# Decorrelation temperature and minimum uncertainty of a fitted Gibbs energy

## Premises and conventions

Consider a reaction or phase change with equilibrium constant $K(T)$. The symbols $\Delta G$, $\Delta H$ and $\Delta S$ denote its standard molar Gibbs energy, enthalpy and entropy at a fixed standard pressure $p^\circ$, and $R$ is the gas constant. The equilibrium condition $\Delta G=-RT\ln K$ and the relation $\Delta G=\Delta H-T\Delta S$ give

$$
y(T)\equiv R\ln K=-\frac{\Delta G(T)}{T}=\Delta S-\frac{\Delta H}{T}. \tag{1}
$$

For the evaporation of a pure liquid we take the vapour to be an ideal gas and the chemical potential of the liquid to be independent of pressure. Equality of the chemical potentials then reads $\mu_{\rm l}=\mu_{\rm g}^\circ+RT\ln(p/p^\circ)$, so that $K=p/p^\circ$, with $p$ the vapour pressure.

The data are $N$ readings $y_i=R\ln K_i$ at temperatures $T_i$. The derivation rests on three premises.

1. $\Delta H$ and $\Delta S$ are independent of temperature over the range considered. A later section extends this to a known, constant heat capacity change.
2. The temperatures $T_i$ carry no error, and at least two of them differ.
3. The readings are $y_i=y(T_i)+\varepsilon_i$. The errors have zero mean, are mutually uncorrelated, and have known variances $\sigma_i^2>0$. With $\mathrm E$ the expectation over repetitions of the whole experiment, $\mathrm E[\varepsilon_i]=0$ and $\mathrm E[\varepsilon_i\varepsilon_j]=\sigma_i^2\delta_{ij}$. No particular shape of their distribution is assumed.

A hat marks an estimate, $\delta q=\hat q-q$ is its error, and "uncertainty" means the standard deviation $\operatorname{sd}(\hat q)=\sqrt{\operatorname{var}\hat q}$. The weights, their sum and the weighted mean of any quantity $q_i$ are defined by

$$
w_i=\frac1{\sigma_i^2},\qquad W=\sum_i w_i,\qquad \langle q\rangle=\frac1W\sum_i w_iq_i .
$$

We write $x_i=1/T_i$ for the reciprocal temperatures and

$$
s^2=\langle x^2\rangle-\langle x\rangle^2
$$

for their weighted variance, which is positive by premise 2.

## The fit about a reference temperature

Choose any reference temperature $\theta>0$. Adding and subtracting $\Delta H/\theta$ in (1), and using $\Delta S-\Delta H/\theta=-\Delta G(\theta)/\theta$, gives

$$
R\ln K=-\frac{\Delta G(\theta)}{\theta}+\Delta H\left(\frac1\theta-\frac1T\right)=a+bu, \tag{2}
$$

where

$$
a=-\frac{\Delta G(\theta)}{\theta},\qquad b=\Delta H,\qquad u=\frac1\theta-\frac1T .
$$

The estimates are the values of $a$ and $b$ that minimise

$$
\chi^2=\sum_i w_i\,(y_i-a-bu_i)^2 .
$$

The relations $\Delta S=a+b/\theta$ and $\Delta H=b$ form an invertible linear map. Every choice of $\theta$ therefore describes the same family of straight lines in $1/T$ and leads to the same best line. What $\theta$ changes is the pair of numbers by which that line is reported.

Setting the derivatives of $\chi^2$ with respect to $a$ and $b$ to zero gives the normal equations

$$
M\begin{pmatrix}\hat a\\ \hat b\end{pmatrix}=\sum_i w_iy_i\,\mathbf v_i,\qquad \mathbf v_i=\begin{pmatrix}1\\ u_i\end{pmatrix}, \tag{3}
$$

with the symmetric matrix

$$
M=\sum_i w_i\,\mathbf v_i\mathbf v_i^{\mathsf T}=W\begin{pmatrix}1&\langle u\rangle\\ \langle u\rangle&\langle u^2\rangle\end{pmatrix}.
$$

Since $u_i=1/\theta-x_i$ differs from $-x_i$ by a constant, $\langle u^2\rangle-\langle u\rangle^2=s^2$ for every $\theta$. Hence $\det M=W^2s^2>0$. Together with $W>0$ this makes $M$ positive definite, so the solution of (3) is unique and is the minimum of $\chi^2$.

Now insert $y_i=a+bu_i+\varepsilon_i$, with the true $a$ and $b$, into (3). The terms without $\varepsilon_i$ reproduce $M$ acting on the true parameters, and what remains is

$$
\begin{pmatrix}\delta a\\ \delta b\end{pmatrix}=M^{-1}\sum_i w_i\varepsilon_i\,\mathbf v_i . \tag{4}
$$

The errors of the parameters are linear in the $\varepsilon_i$ and so have zero mean: the estimates are unbiased. Their covariance matrix $C$ is the expectation of (4) times its transpose. By premise 3 the terms with $i\ne j$ drop out, and $w_i^2\sigma_i^2=w_i$, so

$$
C=M^{-1}\Big(\sum_i w_i\,\mathbf v_i\mathbf v_i^{\mathsf T}\Big)M^{-1}=M^{-1}
=\frac{1}{Ws^2}\begin{pmatrix}s^2+\langle u\rangle^2&-\langle u\rangle\\ -\langle u\rangle&1\end{pmatrix}. \tag{5}
$$

This matrix is fixed by the temperatures, the weights and $\theta$. It contains neither the readings nor the true enthalpy and entropy.

## The decorrelation temperature

The off-diagonal element of (5) is proportional to $\langle u\rangle=1/\theta-\langle x\rangle$. This is a strictly decreasing function of $\theta$ with a single zero, at

$$
\boxed{\;\theta_0=\frac1{\langle x\rangle}=\frac{\sum_i w_i}{\sum_i w_i/T_i}\;} \tag{6}
$$

The **decorrelation temperature** $\theta_0$ is thus the weighted harmonic mean of the temperatures of measurement. As a mean with positive weights it lies between the lowest and the highest of them. It is unchanged when all weights are multiplied by a common factor, so the ratios of the $\sigma_i$ suffice to find it.

Because $\Delta\hat G(\theta)=-\theta\hat a$, equation (5) gives for a general reference temperature

$$
\operatorname{cov}\big(\Delta\hat G(\theta),\Delta\hat H\big)=\frac{\theta\langle u\rangle}{Ws^2}=\frac{1-\theta/\theta_0}{Ws^2}. \tag{7}
$$

The fitted Gibbs energy is positively correlated with the fitted enthalpy below $\theta_0$, negatively correlated above it, and uncorrelated at $\theta_0$.

From here on $a$ and $u$ refer to $\theta=\theta_0$. Then $\langle u\rangle=0$ and $\langle u^2\rangle=s^2$, the matrix $M$ is diagonal, and the normal equations separate:

$$
\hat a=\langle y\rangle,\qquad \hat b=\frac{\langle uy\rangle}{s^2}, \tag{8}
$$

$$
\operatorname{var}\hat a=\frac1W,\qquad \operatorname{var}\hat b=\frac1{Ws^2},\qquad \operatorname{cov}(\hat a,\hat b)=0. \tag{9}
$$

It is convenient to measure the spread of the data by the pure number

$$
\eta=\theta_0s,\qquad 1+\eta^2=\frac{\langle x^2\rangle}{\langle x\rangle^2}, \tag{10}
$$

which is the weighted standard deviation of $1/T$ divided by its weighted mean. In these terms

$$
\operatorname{sd}\big(\Delta\hat G(\theta_0)\big)=\frac{\theta_0}{\sqrt W},\qquad \operatorname{sd}(\Delta\hat H)=\frac{\theta_0}{\eta\sqrt W}. \tag{11}
$$

The uncertainty of the Gibbs energy at $\theta_0$ is $\eta$ times that of the enthalpy.

## The variance of the fitted equilibrium constant

At any temperature at which premise 1 holds, the fitted value of $R\ln K$ is $\hat y(T)=\hat a+\hat bu$, with error $\delta a+u\,\delta b$. The cross term in its variance vanishes by (9), leaving

$$
\boxed{\;\operatorname{var}\big(R\ln\hat K\big)=\frac1W\left[1+\frac1{s^2}\left(\frac1T-\frac1{\theta_0}\right)^2\right]\;} \tag{12}
$$

This is a parabola in $1/T$. Its vertex is at $T=\theta_0$, where the variance is $1/W$, and it reaches twice that value when $1/T$ differs from $1/\theta_0$ by $s$. For $N$ readings of equal variance $\sigma^2$ the minimum is $\sigma^2/N$, the variance that the mean of $N$ such readings would have if all were taken at $\theta_0$.

No other unbiased linear estimate goes below this minimum. Let $\sum_i g_iy_i$, with fixed coefficients $g_i$, be such an estimate. By (1) and premise 3 its expectation and variance are

$$
\Delta S\sum_i g_i-\Delta H\sum_i g_ix_i\qquad\text{and}\qquad V=\sum_i g_i^2\sigma_i^2 . \tag{13}
$$

If the expectation is to equal $\Delta S-\Delta H/T$ for all values of $\Delta S$ and $\Delta H$, the coefficients of $\Delta S$ must agree, so $\sum_i g_i=1$. The Cauchy–Schwarz inequality then gives

$$
1=\Big(\sum_i g_i\sigma_i\cdot\frac1{\sigma_i}\Big)^2\le VW .
$$

Thus $V\ge1/W$ at every temperature, and the least-squares estimate attains this bound at $\theta_0$.

## The minimum uncertainty of the Gibbs energy

The fitted Gibbs energy is $\Delta\hat G(T)=-T\hat y(T)$, so its variance is (12) multiplied by $T^2$. With $T^2(1/T-1/\theta_0)^2/s^2=(\theta_0-T)^2/\eta^2$ this becomes

$$
\operatorname{var}\Delta\hat G(T)=\frac1W\left[T^2+\frac{(T-\theta_0)^2}{\eta^2}\right]. \tag{14}
$$

This is a parabola in $T$. Its slope at $\theta_0$ is $2\theta_0/W$, which is positive, so its vertex lies below $\theta_0$. Expanding the bracket and completing the square,

$$
T^2+\frac{(T-\theta_0)^2}{\eta^2}=\frac{1+\eta^2}{\eta^2}\left(T-\frac{\theta_0}{1+\eta^2}\right)^2+\frac{\theta_0^2}{1+\eta^2}.
$$

The temperature $T_G$ of the minimum and the minimum variance are therefore

$$
\boxed{\;T_G=\frac{\theta_0}{1+\eta^2},\qquad \operatorname{var}\Delta\hat G(T_G)=\frac{\theta_0^2}{W(1+\eta^2)}\;} \tag{15}
$$

The quantity $\Delta G/T$ is best determined at $\theta_0$, and $\Delta G$ itself at $T_G$. The uncertainty of $\Delta\hat G$ at $\theta_0$ exceeds its minimum by the factor $\sqrt{1+\eta^2}$.

Equation (15) can be written in terms of the individual Gibbs energies $\Delta G_i=-T_iy_i$. These have variances $T_i^2\sigma_i^2$ and hence weights $w_i'=w_ix_i^2$. Using (6) and (10),

$$
T_G=\frac{\langle x\rangle}{\langle x^2\rangle}=\frac{\sum_i w_i'T_i}{\sum_i w_i'},\qquad \operatorname{var}\Delta\hat G(T_G)=\frac1{W\langle x^2\rangle}=\frac1{\sum_i w_i'} . \tag{16}
$$

So $T_G$ is the arithmetic mean temperature formed with the weights of the Gibbs energies, and it too lies within the measured range.

This minimum is again a bound on all unbiased linear estimates. For the expectation in (13) to equal $\Delta H-T\Delta S$, the coefficient of $\Delta H$ requires $\sum_i g_ix_i=-1$. The Cauchy–Schwarz inequality, applied to the factors $g_i\sigma_i$ and $x_i/\sigma_i$, gives $1\le V\sum_i w_i'$. No such estimate of $\Delta G$, at any temperature, has a variance below (16).

## Statistical compensation of enthalpy and entropy

The fitted entropy is $\Delta\hat S=\hat a+\hat b/\theta_0$. The errors of enthalpy and entropy are therefore

$$
\delta\Delta H=\delta b,\qquad \delta\Delta S=\delta a+\frac{\delta b}{\theta_0}. \tag{17}
$$

Both contain the error $\delta b$ of the slope. From (9) and (10),

$$
\operatorname{var}\Delta\hat H=\frac{\theta_0^2}{W\eta^2},\qquad
\operatorname{var}\Delta\hat S=\frac{1+\eta^2}{W\eta^2},\qquad
\operatorname{cov}(\Delta\hat H,\Delta\hat S)=\frac{\theta_0}{W\eta^2}. \tag{18}
$$

Dividing the covariance by the two standard deviations gives the correlation coefficient

$$
\rho=\frac1{\sqrt{1+\eta^2}} . \tag{19}
$$

Eliminating $\delta b$ from (17), with $\delta\Delta G(\theta_0)=-\theta_0\,\delta a$, gives

$$
\boxed{\;\delta\Delta H=\theta_0\,\delta\Delta S+\delta\Delta G(\theta_0)\;} \tag{20}
$$

By (7) the last term is uncorrelated with $\delta\Delta H$, and by (11) its standard deviation is $\eta$ times that of $\delta\Delta H$. The **compensation relation**

$$
\delta\Delta H\approx\theta_0\,\delta\Delta S
$$

therefore holds with a root-mean-square remainder equal to the fraction $\eta$ of the root-mean-square enthalpy error.

The covariance in (18) is what makes the Gibbs energy so much better determined than the enthalpy when $\eta$ is small. If it were omitted, the variance of $\Delta\hat H-\theta_0\Delta\hat S$ would be taken as $\theta_0^2(2+\eta^2)/(W\eta^2)$. Comparison with (11) shows that the uncertainty of $\Delta\hat G(\theta_0)$ would be overstated by the factor $\sqrt{1+2/\eta^2}$.

### A bound from the temperature range

Let all $T_i$ lie between $T_{\rm a}$ and $T_{\rm b}>T_{\rm a}$. Then $(1/T_{\rm a}-x_i)(x_i-1/T_{\rm b})\ge0$ for each reading, and the weighted mean of this inequality is

$$
\langle x^2\rangle\le\frac{(T_{\rm a}+T_{\rm b})\langle x\rangle-1}{T_{\rm a}T_{\rm b}} .
$$

Multiply by $\theta_0^2$, use (10), and complete the square with $T_{\rm m}=(T_{\rm a}+T_{\rm b})/2$:

$$
1+\eta^2\le\frac{2T_{\rm m}\theta_0-\theta_0^2}{T_{\rm a}T_{\rm b}}=\frac{T_{\rm m}^2-(\theta_0-T_{\rm m})^2}{T_{\rm a}T_{\rm b}}\le\frac{T_{\rm m}^2}{T_{\rm a}T_{\rm b}} .
$$

It follows that

$$
\eta\le\frac{T_{\rm b}-T_{\rm a}}{2\sqrt{T_{\rm a}T_{\rm b}}},\qquad \rho\ge\frac{2\sqrt{T_{\rm a}T_{\rm b}}}{T_{\rm a}+T_{\rm b}} . \tag{21}
$$

The correlation is at least the ratio of the geometric to the arithmetic mean of the end temperatures, whatever the number, placement and precision of the readings within the range.

### Why the compensation is statistical

Repeat the experiment many times on one system and plot $\Delta\hat H$ against $\Delta\hat S$. For zero-mean variables $A$ and $B$, the mean square $\mathrm E[(B-kA)^2]$ is least at the regression coefficient $k=\operatorname{cov}(A,B)/\operatorname{var}A$. By (18), the regression of entropy on enthalpy has the coefficient $1/\theta_0$, and that of enthalpy on entropy has the coefficient $\theta_0/(1+\eta^2)=T_G$. The two regression lines in the plot thus have slopes $\theta_0$ and $T_G$, whose ratio $T_G/\theta_0$ is $\rho^2$.

The true enthalpy and entropy are the same in every repetition, and neither enters (18). The linear trend is produced by the errors, and its slope is set by the temperatures and weights of the experiment.

Now let the points come from a population of different systems, each measured with the same $T_i$ and $\sigma_i$, with errors independent of the true values. Each estimate is a true value plus an error, and independence removes the cross terms. The covariance matrix of the estimates is then the sum of that of the true values and that of the errors. The covariance of $\Delta\hat H$ with $\Delta\hat S$ contains the positive contribution (18) even when the true values are uncorrelated. The covariance of $\Delta\hat H$ with $\Delta\hat G(\theta_0)$ receives no such contribution, by (7), and equals the covariance of the true values.

## A constant heat capacity change

Replace premise 1 by a constant heat capacity change $\Delta C_p$. Integrating $d\Delta H/dT=\Delta C_p$ and $d\Delta S/dT=\Delta C_p/T$ from $\theta$ gives

$$
\Delta H(T)=\Delta H(\theta)+\Delta C_p(T-\theta),\qquad \Delta S(T)=\Delta S(\theta)+\Delta C_p\ln\frac T\theta .
$$

Substitution in (1) yields

$$
R\ln K=-\frac{\Delta G(\theta)}{\theta}+\Delta H(\theta)\left(\frac1\theta-\frac1T\right)+\Delta C_p\,f(T), \tag{22}
$$

$$
f(T)=\frac\theta T-1-\ln\frac\theta T .
$$

If $\Delta C_p$ is known, subtracting $\Delta C_pf(T_i)$ from each reading restores the form (2), with $b=\Delta H(\theta)$ and with the same errors $\varepsilon_i$. The enthalpy and entropy at other temperatures differ from those at $\theta$ by known terms, which add no error. All the variances and covariances above therefore hold unchanged for this two-parameter fit.

If the term is present but is not subtracted, it enters (8) as a fixed addition to each $y_i$. With $f$ referred to $\theta_0$, the estimates acquire the biases

$$
\mathrm E[\delta\Delta G(\theta_0)]=-\theta_0\,\Delta C_p\langle f\rangle,\qquad \mathrm E[\delta\Delta H(\theta_0)]=\Delta C_p\frac{\langle uf\rangle}{s^2}. \tag{23}
$$

Since $\ln z<z-1$ for every positive $z\ne1$, we have $\langle f\rangle>0$, and the bias of the Gibbs energy has the sign opposite to that of $\Delta C_p$. Reducing all $\sigma_i$ by a common factor reduces the uncertainties (11) by that factor and leaves the biases (23) as they are.

## Numerical illustration: a vapour pressure from 290 to 350 K

Take a model liquid that stands for the water in a source vessel supplying vapour to a gate-oxide deposition. Its assumed parameters are a constant enthalpy of evaporation $\Delta H=$ 44 kJ/mol and a constant standard entropy of evaporation $\Delta S=$ 120 J/(mol K), at $p^\circ=$ 100 kPa. All results below belong to this model.

The pressure is read at five equally spaced temperatures. The variance of $\ln p$ is modelled as

$$
\left(\frac{\sigma_i}{R}\right)^2=r^2+\left(\frac{d}{p_i}\right)^2,
$$

where $p_i$ is the model pressure from (1), $r=$ 0.005 is an assumed relative uncertainty and $d=$ 20 Pa is an assumed absolute one. One made-up set of readings is generated by $\varepsilon_i=z_i\sigma_i$, with the numbers $z_i$ in the table.

| $T_i$ (K) | $p_i$ (kPa) | $\sigma_i/R$ (%) | $w_i/W$ | $z_i$ | Reading (kPa) |
|---|---|---|---|---|---|
| 290 | 2.203 | 1.04 | 0.062 | 0.8 | 2.221 |
| 305 | 5.404 | 0.622 | 0.172 | 1.1 | 5.441 |
| 320 | 12.19 | 0.526 | 0.241 | −0.5 | 12.16 |
| 335 | 25.56 | 0.506 | 0.260 | 0.6 | 25.63 |
| 350 | 50.29 | 0.502 | 0.265 | −0.7 | 50.12 |

**Temperatures and correlation.** Equation (6) gives $\theta_0=$ 326.4 K. The weights rise with temperature, and $\theta_0$ lies above the unweighted harmonic mean of 318.6 K. The relative spread is $\eta=$ 0.0574, so that $T_G=$ 325.3 K and $\rho=$ 0.9984. For this range (21) requires $\eta\le$ 0.0942 and $\rho\ge$ 0.9956, and both conditions are met.

**Uncertainties.** Equation (18) gives uncertainties of 122 J/mol for the enthalpy and 0.374 J/(mol K) for the entropy. Equations (12) and (14) give the following values.

| Temperature | $T$ (K) | $\operatorname{sd}(\ln\hat p)$ (%) | $\operatorname{sd}(\Delta\hat G)$ (J/mol) |
|---|---|---|---|
| Lowest | 290 | 0.6200 | 14.95 |
| $T_G$ | 325.3 | 0.2586 | 6.993 |
| $\theta_0$ | 326.4 | 0.2582 | 7.005 |
| Highest | 350 | 0.3987 | 11.60 |

The relative uncertainty of the pressure is least at $\theta_0$, and the uncertainty of the Gibbs energy is least at $T_G$. Omitting the covariance of enthalpy and entropy would overstate the uncertainty of $\Delta\hat G(\theta_0)$ by a factor of 24.7.

A single minimum, of 6.99 J/mol at $T_G$, marks the curve of $\operatorname{sd}(\Delta\hat G)$ against $T$, drawn from (14) for the five temperatures and weights above. The curve combines in quadrature the part $T/\sqrt W$ from $\delta a$, which rises slowly and so puts the minimum just below $\theta_0$, and the part $|T-\theta_0|/(\eta\sqrt W)$ from $\delta b$, which vanishes at $\theta_0$ and dominates at both ends of the range. At each temperature of measurement the fit is more precise than the single reading, whose uncertainty $T_i\sigma_i$ is shown as a point.

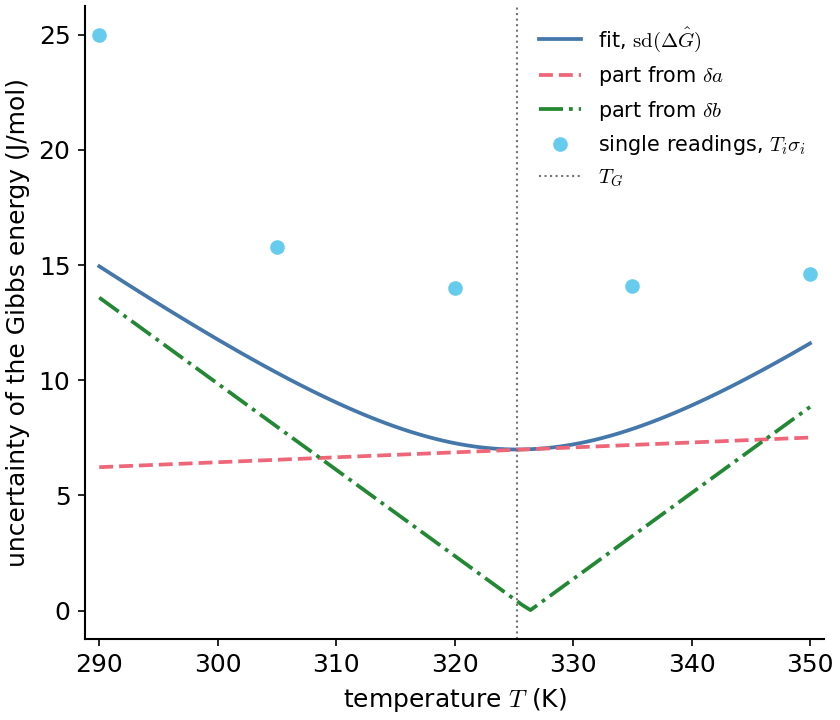

**The fit.** Applied to the made-up readings, (8) gives $\Delta\hat H=$ 43.854 kJ/mol, $\Delta\hat S=$ 119.56 J/(mol K) and $\Delta\hat G(\theta_0)=$ 4.835 kJ/mol. Subtracting the true values of the model gives the three terms of (20):

- $\delta\Delta H=$ -145.6 J/mol,
- $\theta_0\,\delta\Delta S=$ -143.1 J/mol,
- $\delta\Delta G(\theta_0)=$ -2.5 J/mol.

The first two cancel in the Gibbs energy to less than a tenth of either.

**An omitted heat capacity.** Keep the weights and the true values of $\Delta G(\theta_0)$ and $\Delta H(\theta_0)$, and give the model an assumed $\Delta C_p=$ −40 J/(mol K). If the last term of (22) is not subtracted, (23) gives biases of 21.2 J/mol in $\Delta\hat G(\theta_0)$ and 161 J/mol in $\Delta\hat H(\theta_0)$. The first is 3.0 times the statistical uncertainty of that Gibbs energy. With the term subtracted, both estimates are unbiased and mutually uncorrelated, with uncertainties of 7.00 J/mol and 122 J/mol respectively.